# How deep does a grit cut? Grit depth against radius in wafer grinding

A rotating cup wheel thins a rotating wafer. Balancing the volume that leaves the wafer against the volume that the grits carve out gives the grit cutting depth at each wafer radius $r$. At each stop, write down your prediction before reading on.

## Premises and symbols

1. **Geometry.** Wafer and wheel turn about vertical axes a distance $R$ apart. Let $\rho$ be the distance from the wheel axis. The abrasive rim fills $R-W/2<\rho<R+W/2$, with $W<R$, so its middle circle has radius $R$ and passes through the wafer centre. The wafer radius $r_w$ is smaller than $2R-W/2$. All lengths and areas are measured in the horizontal plane.
2. **One cutting side.** The vertical plane through both axes divides the rim into two halves. One half cuts and the other is clear of the wafer.
3. **Steady feed.** Averaged over a wafer turn, the surface descends at the feed rate $f$ at every radius.
4. **Active grits.** The cutting half carries $C$ active grits per unit area, uniformly distributed. Grit numbers are time averages.
5. **Groove shape.** A grit at depth $d$ removes a triangular cross-section with its apex down. The half-angle $a$ is measured between the vertical and one flank. All material in the triangle leaves the wafer, and each piece is counted once.
6. **Speed.** Every active grit moves horizontally relative to the wafer at the rim speed $v_s$. This premise requires a narrow rim, $W\ll R$, and a wafer speed far below $v_s$. Step 7 bounds the resulting error.

Grits at the same radius may cut to different depths. The mean used here is the quadratic mean

$$h(r)=\sqrt{\langle d^2\rangle_r},$$

where the average runs over the active grits at wafer radius $r$. If they all cut equally deep, $h$ is their common depth. Otherwise the arithmetic mean is smaller than $h$, because the variance $\langle d^2\rangle-\langle d\rangle^2$ is positive.

## Step 1: What leaves the wafer?

Take the thin ring of wafer between $r$ and $r+dr$.

> **Stop and predict.** How does the volume removed from this ring per unit time depend on $r$?

The ring has area $2\pi r\,dr$ and descends at the rate $f$. Its volume loss per unit time is therefore

$$d\dot V_{\rm wafer}=2\pi r f\,dr .$$

An outer ring loses more volume than an inner ring of the same width, in proportion to its circumference.

## Step 2: What does one grit remove?

At a height $z$ above the apex, the groove has width $2z\tan a$. Its cross-sectional area is

$$A=\int_0^d 2z\tan a\,dz=d^2\tan a .$$

> **Stop and predict.** The grit moves at speed $v_s$. What volume does it remove per unit time, and which average of the depth will matter for many grits?

In a time $dt$ the grit advances by $v_s\,dt$ and removes $A v_s\,dt$. Its removal rate is $v_s d^2\tan a$. Averaging over the grits at radius $r$ gives

$$\langle \dot V_{\rm grit}\rangle=v_s\tan a\,\langle d^2\rangle=v_s h^2\tan a .$$

This is why the quadratic mean was chosen. The direction in which a grit crosses the ring does not matter: while it is inside the ring, it removes material there at this rate.

## Step 3: How many grits are working in the ring?

Let $\ell(r)$ be the length of the wafer circle of radius $r$ that lies under the cutting half of the rim. The part of the thin ring under the rim has area $\ell(r)\,dr$, so it contains $C\ell(r)\,dr$ active grits.

> **Stop and predict.** Combine this count with Steps 1 and 2. What equation fixes $h(r)$?

The volume lost by the ring equals the volume removed by its grits:

$$2\pi r f\,dr=C\,\ell(r)\,dr\;v_s h^2\tan a .$$

Dividing by $dr$ and solving for the positive depth gives

$$\boxed{h(r)=\sqrt{\frac{2\pi r f}{C v_s\tan a\;\ell(r)}}}$$

What remains is geometry: finding $\ell(r)$.

## Step 4: Find the covered arc

Put the wafer centre at the origin and the wheel axis at distance $R$ along the $x$ axis. A point on the wafer circle has polar angle $\phi$, and the cutting side is $0<\phi<\pi$. The law of cosines gives its distance from the wheel axis:

$$\rho^2=R^2+r^2-2Rr\cos\phi .$$

As $\phi$ grows from $0$ to $\pi$, $\cos\phi$ falls, so $\rho$ rises from $|R-r|$ to $R+r$.

> **Stop and predict.** Where does the wafer circle enter the rim, and where does it leave?

It enters at $\rho=R-W/2$ and leaves at $\rho=R+W/2$, provided that both values are reached. This requires $W/2\le r\le 2R-W/2$. Solving the law of cosines for the two angles gives

$$\cos\phi_{\rm in}=\frac{r^2+RW-W^2/4}{2Rr},\qquad
\cos\phi_{\rm out}=\frac{r^2-RW-W^2/4}{2Rr}.$$

The covered length is the radius times the angle between these points:

$$\ell(r)=r\,(\phi_{\rm out}-\phi_{\rm in}),\qquad \frac W2\le r\le 2R-\frac W2 .$$

For $r\le W/2$, the entire half-circle is inside the rim, so

$$\ell(r)=\pi r,\qquad 0<r\le \frac W2 .$$

The two expressions join continuously. At $r=W/2$ the cosines are $1$ and $-1$, so the angles are $0$ and $\pi$.

## Step 5: Make the rim narrow

For a narrow rim, the difference between the two angles can be replaced by a derivative. Hold $r$ fixed and differentiate the law of cosines:

$$2\rho\,d\rho=2Rr\sin\phi\,d\phi
\quad\Longrightarrow\quad
\frac{d\phi}{d\rho}=\frac{\rho}{Rr\sin\phi}.$$

On the middle circle, $\rho=R$. The law of cosines then gives $\cos\phi_0=r/(2R)$, and hence

$$\sin\phi_0=\sqrt{1-\frac{r^2}{4R^2}},\qquad
\left.\frac{d\phi}{d\rho}\right|_{\rho=R}=\frac{1}{r\sin\phi_0}.$$

> **Stop and predict.** Multiply by the radial width $W$ and the wafer radius $r$. Does the factor $r$ survive in the covered length?

It cancels. To leading order in $W$ at fixed $0<r<2R$,

$$\ell(r)\simeq r\,W\,\frac{1}{r\sin\phi_0}
=\frac{W}{\sqrt{1-r^2/(4R^2)}} .$$

The square root describes oblique crossing. As $r$ grows, the rim meets the wafer circle at a different angle and covers a longer piece of it.

Inserting this length in the boxed balance gives the radial law:

$$\boxed{h(r)\simeq\sqrt{\frac{2\pi r f\sqrt{1-r^2/(4R^2)}}{C W v_s\tan a}}}\qquad (W\ll r,\; W\ll 2R-r).$$

The units agree. The numerator has units of length squared per time. In the denominator, $C$ contributes inverse length squared, while $W v_s$ contributes length squared per time, leaving inverse time. The quotient is a length squared.

## Step 6: What happens at the wafer centre?

For $r\ll R$, the inner square root in the radial law tends to $1$.

> **Stop and predict.** The narrow-rim law then varies as $\sqrt r$. Does the cutting depth therefore vanish at the centre of the wafer?

For a rim of finite width it does not. The condition $W\ll r$ fails before the centre is reached. Use the covered length from Step 4 instead. With $r\le W/2$, the factor $r$ cancels from the balance:

$$h^2=\frac{2\pi r f}{C v_s\tan a\;\pi r}
\quad\Longrightarrow\quad
\boxed{h_0=\sqrt{\frac{2f}{C v_s\tan a}}}\qquad (0<r\le W/2).$$

The central disk has a constant cutting depth. A smaller ring needs less material removed, but it also holds fewer grits in the same proportion.

The transition follows from Step 4 with $R\gg r$ and $R\gg W$. The two cosines tend to $\pm W/(2r)$, which gives

$$\ell(r)\to 2r\arcsin\frac{W}{2r}
=W\left(1+\frac{W^2}{24r^2}+\cdots\right),\qquad r\ge\frac W2 .$$

The first correction has relative size $W^2/(24r^2)$, which confirms the condition $W\ll r$. The $\sqrt r$ behaviour therefore belongs to the interval $W\ll r\ll R$.

At $r=W/2$, the narrow-rim law without its curvature factor gives $h^2=\pi f/(C v_s\tan a)$. The finite-rim result is $h_0^2=2f/(C v_s\tan a)$. Extending the $\sqrt r$ law to this radius thus overstates the depth by the factor $\sqrt{\pi/2}$.

## Step 7: How much does the speed premise matter?

Let the wheel turn at angular speed $\omega$, with $v_s=\omega R$, and the wafer at angular speed $\Omega$. A grit at distance $\rho$ from the wheel axis has speed $\omega\rho$. This differs from $v_s$ by at most $\omega W/2=v_sW/(2R)$. The wafer below it moves at $\Omega r$.

> **Stop and predict.** The two velocities may point in different directions. Can you bound the relative speed without knowing the angle between them?

The triangle inequality does this. The relative speed $u$ satisfies

$$(1-\eta)v_s\le u\le(1+\eta)v_s,\qquad
\eta=\frac{W}{2R}+\frac{\Omega r}{v_s}.$$

When speeds vary, the balance contains $\langle u d^2\rangle$ in place of $v_s\langle d^2\rangle$. For $\eta<1$, the quadratic mean depth with the varying speed therefore satisfies

$$\frac{h}{\sqrt{1+\eta}}\le\sqrt{\langle d^2\rangle}\le\frac{h}{\sqrt{1-\eta}},$$

where $h$ is the depth from the boxed balance of Step 3, calculated with the constant speed $v_s$. Both bounds tend to $h$ as $\eta\to0$.

## Step 8: Test the law on the whole wafer

A local balance should reproduce the total removal rate. Follow the middle circle of the rim from the wafer centre through an angle $\theta$ about the wheel axis. The chord joining its ends has length

$$r=2R\sin\frac{\theta}{2}.$$

An arc element $R\,d\theta$ of the narrow rim holds $CWR\,d\theta$ grits.

> **Stop and predict.** If you add the removal rates of all these grits from the centre to the wafer edge, what must the sum be?

It must be the wafer area times the feed rate. Since $\sqrt{1-r^2/(4R^2)}=\cos(\theta/2)$ on this arc, the radial law gives

$$\begin{aligned}
\dot V&=\int_0^{\theta_w} C W v_s\tan a\;h^2 R\,d\theta\\
&=2\pi f\int_0^{\theta_w}2R^2\sin\frac\theta2\cos\frac\theta2\,d\theta\\
&=2\pi fR^2(1-\cos\theta_w)
=4\pi fR^2\sin^2\frac{\theta_w}{2}
=\pi r_w^2 f .
\end{aligned}$$

Here $r_w=2R\sin(\theta_w/2)$. The result is the required total, so the prefactor and the oblique-crossing factor fit together.

## Step 9: Where is the cut deepest?

> **Stop and predict.** The factor $r$ rises towards the edge, while the inner square root falls. Which one wins?

Set $x=r/R$. In the narrow-rim law, $h^4$ is proportional to $x^2(1-x^2/4)$. Its derivative is

$$\frac{d}{dx}\left[x^2\left(1-\frac{x^2}{4}\right)\right]=x(2-x^2).$$

This is positive for $0<x<\sqrt2$. If $r_w<\sqrt2R$, the narrow-rim depth therefore rises all the way to the wafer edge.

The other dependences can be read from the law. Doubling $f$ at fixed $C$ multiplies $h$ by $\sqrt2$. Doubling $C$, $W$ or $v_s$ with the other parameters fixed divides it by $\sqrt2$.

## Numerical illustration: coarse grinding of a silicon wafer

A silicon wafer of diameter 300 mm is ground at 200 µm per minute. The remaining inputs are assumed parameters of a model grinder:

- Middle radius of the rim: $R=$ 150 mm.
- Rim width: $W=$ 3 mm.
- Rim speed: $v_s=$ 40 m/s.
- Wafer rotation: 2 turns per second.
- Active grit density: $C=$ 10 per mm².
- Groove half-angle: $a=$ 60°.

> **Stop and predict.** Is the wafer edge the place of deepest cut in this model?

Here $r_w=R$, which is below $\sqrt2R$, so the narrow-rim law puts its largest depth at the edge. First convert the feed rate to $f=$ 3.33 µm/s. At the edge, the inner square root is 0.866, and the law gives

$$h(r_w)=1.14\ \text{µm}.$$

The table compares the narrow-rim law with the finite-rim balance, which uses $\ell(r)$ from Step 4.

| Position | $r$ (mm) | Narrow-rim $h$ (µm) | Finite-rim $h$ (µm) |
|---|---:|---:|---:|
| $r=W/2$ | 1.50 | 0.123 | 0.0981 |
| $r=r_w/10$ | 15 | 0.389 | 0.388 |
| $r=r_w/2$ | 75 | 0.855 | 0.855 |
| $r=r_w$ | 150 | 1.14 | 1.14 |

In the last three rows the two calculations agree within one percent. In the first row the narrow-rim law is too large, as Step 6 derived. The finite-rim value there, 98.1 nm, holds throughout the central disk of radius $W/2$.

The finite-rim depth stays level out to $r=W/2$, then climbs and merges with the narrow-rim law, which keeps falling towards the wafer centre. Both depths are plotted against wafer radius on logarithmic axes, with $f=$ 3.33 µm/s, $R=$ 150 mm, $W=$ 3 mm, $v_s=$ 40 m/s, $C=$ 10 per mm² and $a=$ 60° held fixed.

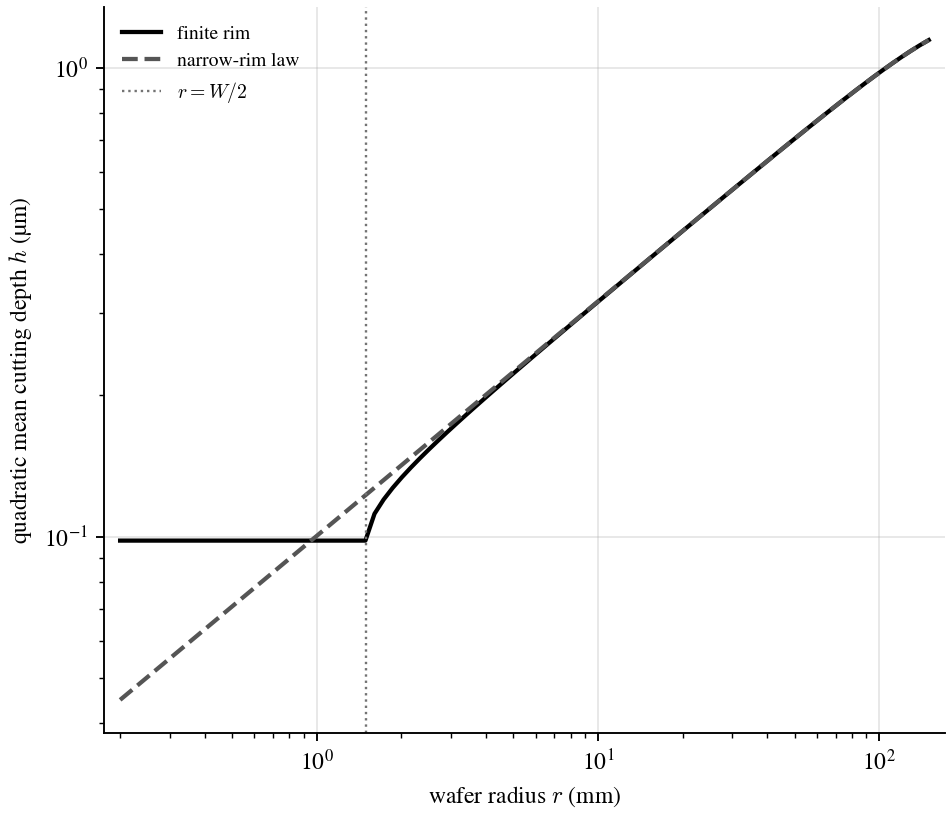

At the wafer edge, the speed parameter is $\eta=$ 0.0571. By Step 7, the constant-speed premise changes the calculated depth by at most 3.0 percent. Within the model, the quadratic mean cutting depth therefore rises from 0.0981 µm in the central disk to 1.14 µm at the edge.